# Incoherent one-phonon scattering and the density of states

**The line annotated.** A cubic Bravais crystal of $N$ atoms of mass $M$ scatters neutrons from wavevector $\mathbf k$ to $\mathbf k'$ while one phonon is created. The incoherent cross-section of the whole crystal is

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{\sigma_{\rm inc}}{4\pi}\,\frac{k'}{k}\,N\,\frac{Q^2}{2M}\,e^{-2W}\,\frac{g(\omega)\,[n(\omega)+1]}{\omega}.\tag{1}$$

Conventions: $\mathbf Q=\mathbf k-\mathbf k'$ and $\hbar\omega=E-E'>0$, so positive $\omega$ means energy lost by the neutron. The density of states per unit angular frequency obeys $\int_0^\infty g\,d\omega=1$, and $n(\omega)=1/(e^{\hbar\omega/k_BT}-1)$.

**Premises.**

1. Nuclear scattering alone is counted, once per neutron, in the first Born approximation with the Fermi pseudopotential.
2. The scattering lengths $b_l$ are real, statistically independent from site to site, and independent of the atomic motion. The cross-section is averaged over their distribution.
3. The crystal is harmonic and in thermal equilibrium, and all atoms have the same mass $M$.
4. The crystal is three-dimensional and stable, with $g\propto\omega^2$ at small $\omega$. It has one atom per primitive cell and the full cubic point group, which its periodic box shares. The limit $N\to\infty$ is taken at the end.

## Comment 1, at "the golden rule becomes a time integral"

Let $A=\sum_l b_l e^{i\mathbf Q\cdot\mathbf R_l}$, and let crystal states $\lambda$ have energies $E_\lambda$ and thermal weights $p_\lambda$. Premise 1 gives

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\sum_{\lambda\lambda'}p_\lambda|\langle\lambda'|A|\lambda\rangle|^2\,\delta(\hbar\omega+E_\lambda-E_{\lambda'}).$$

Write the delta function as

$$\delta(\hbar\omega+E_\lambda-E_{\lambda'})=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}dt\,e^{-i\omega t}\,e^{i(E_{\lambda'}-E_\lambda)t/\hbar}.$$

The second exponential turns $\langle\lambda'|A|\lambda\rangle$ into $\langle\lambda'|A(t)|\lambda\rangle$, with $A(t)=e^{iHt/\hbar}Ae^{-iHt/\hbar}$. Completeness removes the sum over $\lambda'$:

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\,\frac1{2\pi\hbar}\int dt\,e^{-i\omega t}\sum_{lm}b_lb_m\big\langle e^{-i\mathbf Q\cdot\mathbf R_l(0)}e^{i\mathbf Q\cdot\mathbf R_m(t)}\big\rangle.$$

## Comment 2, at "the incoherent part"

By premise 2, $\overline{b_lb_m}=\bar b^2$ for $l\ne m$ and $\overline{b^2}$ for $l=m$. Both cases are contained in

$$\overline{b_lb_m}=\bar b^2+\delta_{lm}\,(\overline{b^2}-\bar b^2).$$

The first term, summed over all pairs, is the coherent part. The second defines $\sigma_{\rm inc}=4\pi(\overline{b^2}-\bar b^2)$ and keeps pairs with $l=m$. A null matrix has $\bar b=0$, so its coherent part vanishes, elastic and inelastic alike.

Put $\mathbf R_l=\mathbf l+\mathbf u_l$. For $l=m$ the factors $e^{-i\mathbf Q\cdot\mathbf l}$ and $e^{i\mathbf Q\cdot\mathbf l}$ cancel. All sites are equivalent, so the sum over $l$ gives a factor $N$.

## Comment 3, at "the thermal average of the exponentials"

The required identity is

$$\langle e^{X}e^{Y}\rangle=\exp\!\big[\tfrac12\langle X^2+Y^2\rangle+\langle XY\rangle\big]\tag{2}$$

for $X$, $Y$ linear in the phonon operators. Start with one mode and $C=\alpha a+\beta a^\dagger$. Since $[\beta a^\dagger,\alpha a]=-\alpha\beta$ is a number, the Baker–Campbell–Hausdorff formula gives $e^C=e^{\alpha\beta/2}e^{\beta a^\dagger}e^{\alpha a}$.

The thermal state is diagonal in the occupation number, so equal powers of $a^\dagger$ and $a$ survive. With $x=e^{-\hbar\omega/k_BT}$,

$$\langle a^{\dagger j}a^j\rangle=(1-x)\sum_{m\ge j}x^m\frac{m!}{(m-j)!}=j!\left(\frac{x}{1-x}\right)^{j}=j!\,n^j.$$

Therefore

$$\langle e^C\rangle=e^{\alpha\beta/2}\sum_j\frac{(\alpha\beta)^j}{(j!)^2}\,j!\,n^j=e^{\alpha\beta(n+1/2)}=e^{\langle C^2\rangle/2},$$

because $\langle C^2\rangle=\alpha\beta(2n+1)$. Different modes commute and are thermally independent, so their exponents add and the result holds for the crystal.

Now use $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$ and set $C=X+Y$. The exponent is $\tfrac12\langle X^2+Y^2\rangle+\tfrac12\langle XY+YX\rangle+\tfrac12\langle XY-YX\rangle$, which is (2).

For $X=-i\mathbf Q\cdot\mathbf u_l(0)$ and $Y=i\mathbf Q\cdot\mathbf u_l(t)$, equilibrium makes $\langle X^2\rangle=\langle Y^2\rangle$. Hence

$$\langle e^Xe^Y\rangle=e^{-2W}e^{G(t)},\qquad 2W=\langle(\mathbf Q\cdot\mathbf u_l)^2\rangle,\qquad G(t)=\langle\mathbf Q\cdot\mathbf u_l(0)\;\mathbf Q\cdot\mathbf u_l(t)\rangle.$$

## Comment 4, at "the one-phonon term"

Expand $e^{G}=1+G+G^2/2+\dots$ and leave $e^{-2W}$ unexpanded. The constant 1 gives elastic scattering. The term linear in $G$ is the one-phonon term, since each of its contributions carries the frequency of a single mode.

Label the modes by $s=(\mathbf q,j)$, with unit polarisation vectors $\mathbf e_s$. These can be chosen real because every site of a Bravais crystal is an inversion centre. Then

$$\mathbf u_l(t)=\sum_s\sqrt{\frac{\hbar}{2NM\omega_s}}\;\mathbf e_s\Big[a_se^{i(\mathbf q\cdot\mathbf l-\omega_st)}+a_s^\dagger e^{-i(\mathbf q\cdot\mathbf l-\omega_st)}\Big].$$

The three uniform translations are left out. They are a fraction $1/N$ of the $3N$ modes, which tends to zero. With $\langle a_sa_s^\dagger\rangle=n_s+1$ and $\langle a_s^\dagger a_s\rangle=n_s$,

$$G(t)=\sum_s\frac{\hbar(\mathbf Q\cdot\mathbf e_s)^2}{2NM\omega_s}\big[(n_s+1)e^{i\omega_st}+n_se^{-i\omega_st}\big].$$

## Comment 5, at "no momentum selection"

In $G(t)$ the phase $e^{i\mathbf q\cdot\mathbf l}$ of the operator at time zero meets $e^{-i\mathbf q\cdot\mathbf l}$ at time $t$, on the same site. Their product is one. No sum over site phases remains that could tie $\mathbf q$ to $\mathbf Q$, so modes of every $\mathbf q$ enter.

The time integral imposes energy conservation:

$$\frac1{2\pi\hbar}\int dt\,e^{-i\omega t}e^{\pm i\omega_st}=\frac1\hbar\,\delta(\omega\mp\omega_s).$$

For $\omega>0$ the upper sign survives, and with it the weight $n_s+1$. The factor $N$ from the sites cancels the $1/N$ of the mode amplitudes:

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{\sigma_{\rm inc}}{4\pi}\frac{k'}{k}e^{-2W}\frac1{2M}\sum_s\frac{(\mathbf Q\cdot\mathbf e_s)^2}{\omega_s}(n_s+1)\,\delta(\omega-\omega_s).\tag{3}$$

## Comment 6, at "by cubic symmetry"

The replacement of $(\mathbf Q\cdot\mathbf e_s)^2$ by $Q^2/3$ is made for the sum over all modes of one frequency, not for each mode. Define

$$T_{\alpha\beta}(\omega)=\frac1{3N}\sum_se_{s\alpha}e_{s\beta}\,\delta(\omega-\omega_s).$$

For a rotation $R$ of the point group, the dynamical matrix obeys $D(R\mathbf q)=R\,D(\mathbf q)R^{T}$. Frequencies at $R\mathbf q$ therefore equal those at $\mathbf q$, and the projectors on the eigenspaces rotate with $R$. Using projectors covers degenerate modes too. The sum runs over all $\mathbf q$, so $T=RTR^{T}$.

- A half-turn about $x$ changes the sign of $T_{xy}$ and $T_{xz}$, so both vanish. A half-turn about $y$ removes $T_{yz}$.
- A third-turn about the body diagonal permutes the axes, so $T_{xx}=T_{yy}=T_{zz}$.
- The trace is $\frac1{3N}\sum_s\delta(\omega-\omega_s)=g(\omega)$.

Thus $T_{\alpha\beta}=\tfrac13g(\omega)\,\delta_{\alpha\beta}$, and for any function $f$

$$\sum_s(\mathbf Q\cdot\mathbf e_s)^2f(\omega_s)\,\delta(\omega-\omega_s)=3N\,\frac{Q^2}{3}\,g(\omega)f(\omega)=NQ^2g(\omega)f(\omega).\tag{4}$$

With $f=(n+1)/\omega$, equation (3) becomes (1). The 3 from the number of modes has cancelled the 3 from the direction average.

## Comment 7, at "independent of crystal orientation"

The exponent must be isotropic as well. Setting $t=0$ in $G$ and applying (4) at every frequency gives

$$2W=G(0)=\frac{\hbar Q^2}{2M}\int_0^\infty\frac{g(\omega)}{\omega}\coth\frac{\hbar\omega}{2k_BT}\,d\omega,\tag{5}$$

where $2n+1=\coth(\hbar\omega/2k_BT)$. Premise 4 makes the integral converge at small $\omega$. Every factor of (1) now depends on the length of $\mathbf Q$ and not on its direction relative to the crystal axes.

## Comment 8, at "density of states per energy"

Let $\varepsilon=\hbar\omega$ and $\tilde g(\varepsilon)\,d\varepsilon=g(\omega)\,d\omega$. Then $g=\hbar\tilde g$ and $g/\omega=\hbar^2\tilde g/\varepsilon$. With $E_R=\hbar^2Q^2/2M$, the cross-section per atom is

$$\frac1N\frac{d^2\sigma}{d\Omega\,dE'}=\frac{\sigma_{\rm inc}}{4\pi}\sqrt{\frac{E'}{E}}\;e^{-2W}\,\frac{E_R\,\tilde g(\varepsilon)\,(n+1)}{\varepsilon}.\tag{6}$$

## Comment 9, at "for example, null-matrix nickel"

**The mixture.** Take two nickel isotopes A and B, of masses 58 amu and 62 amu, modelled without nuclear spin. Their scattering lengths are assumed to be $b_A=$ 14 fm and $b_B=$ −9 fm. The condition $c_Ab_A+(1-c_A)b_B=0$ fixes the atomic fraction of A:

$$c_A=\frac{-b_B}{b_A-b_B},\qquad\overline{b^2}=-b_Ab_B,\qquad\sigma_{\rm inc}=-4\pi b_Ab_B.$$

This gives $c_A=$ 0.391 and $\sigma_{\rm inc}=$ 1583 fm². To satisfy premise 3, every atom is given the mean mass $M=$ 60.4 amu.

**The spectrum.** A Debye density is assumed: $\tilde g=3\varepsilon^2/(k_B\theta_D)^3$ for $\varepsilon<k_B\theta_D$ and zero above. The Debye temperature of nickel is $\theta_D=$ 450 K (compiled value, Wikipedia; temperature not stated), so the cutoff is 38.8 meV. Inserting this density in (5), with $\coth z=1+2/(e^{2z}-1)$, gives

$$2W=\frac{3E_R}{k_B\theta_D}\left[\frac12+2\left(\frac T{\theta_D}\right)^2\int_0^{\theta_D/T}\frac{x\,dx}{e^x-1}\right].$$

**The setting.** Let $T=$ 300 K, $E=$ 80 meV and $\varepsilon=$ 20 meV, so $E'=$ 60 meV. The detector stands at a right angle to the incident beam. Then $Q^2=k^2+k'^2$, and with the neutron mass $m_n$,

$$E_R=\frac{m_n}{M}(E+E').$$

| Quantity | Value |
|---|---|
| $Q$ | 8.22 Å⁻¹ |
| $E_R$ | 2.34 meV |
| $2W$ | 0.256 |
| $e^{-2W}$ | 0.774 |
| $n+1$ | 1.86 |
| $\tilde g(\varepsilon)$ | 0.0206 meV⁻¹ |
| $\sqrt{E'/E}$ | 0.866 |

Equation (6) then gives, for phonon creation in this model of the null-matrix mixture,

$$\frac1N\frac{d^2\sigma}{d\Omega\,dE'}=$$ 

**0.377 fm² sr⁻¹ meV⁻¹ per atom.**

Turning the crystal while the beam and detector stay fixed leaves this value unchanged, because $Q$ and $\varepsilon$ stay the same.

At 300 K the cross-section for phonon creation is larger than at 30 K for every energy loss plotted, and it varies much less with $\varepsilon$. Both curves show equation (6) for the same mixture and Debye density, with $E=$ 80 meV and the detector at a right angle held fixed, so $Q$ changes along them. The gap is widest in proportion at small $\varepsilon$, where the factor $n+1$ differs most between the two temperatures.

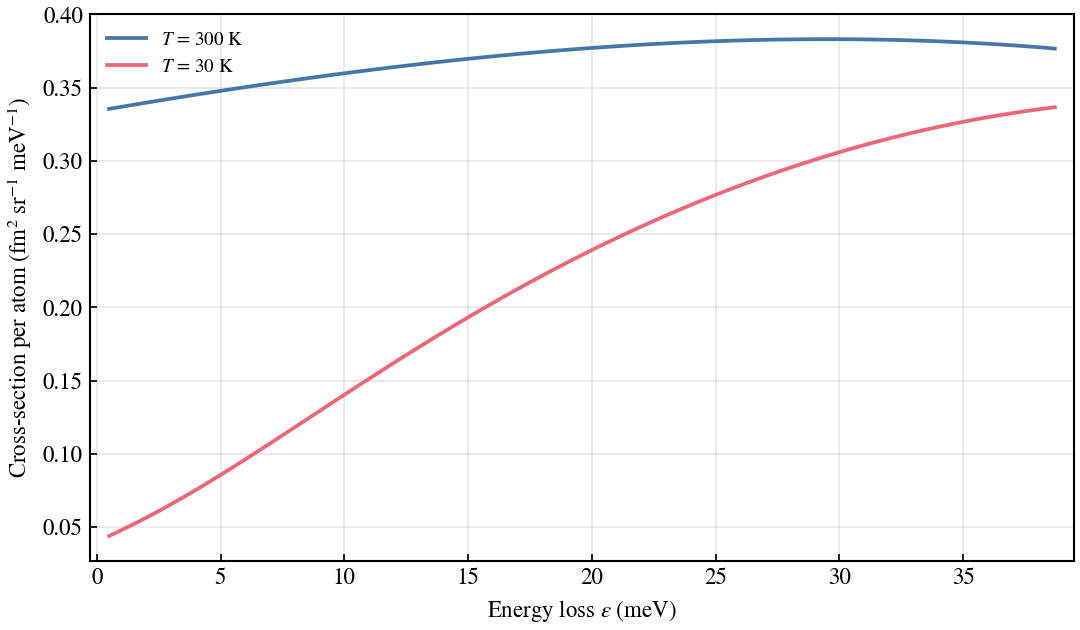

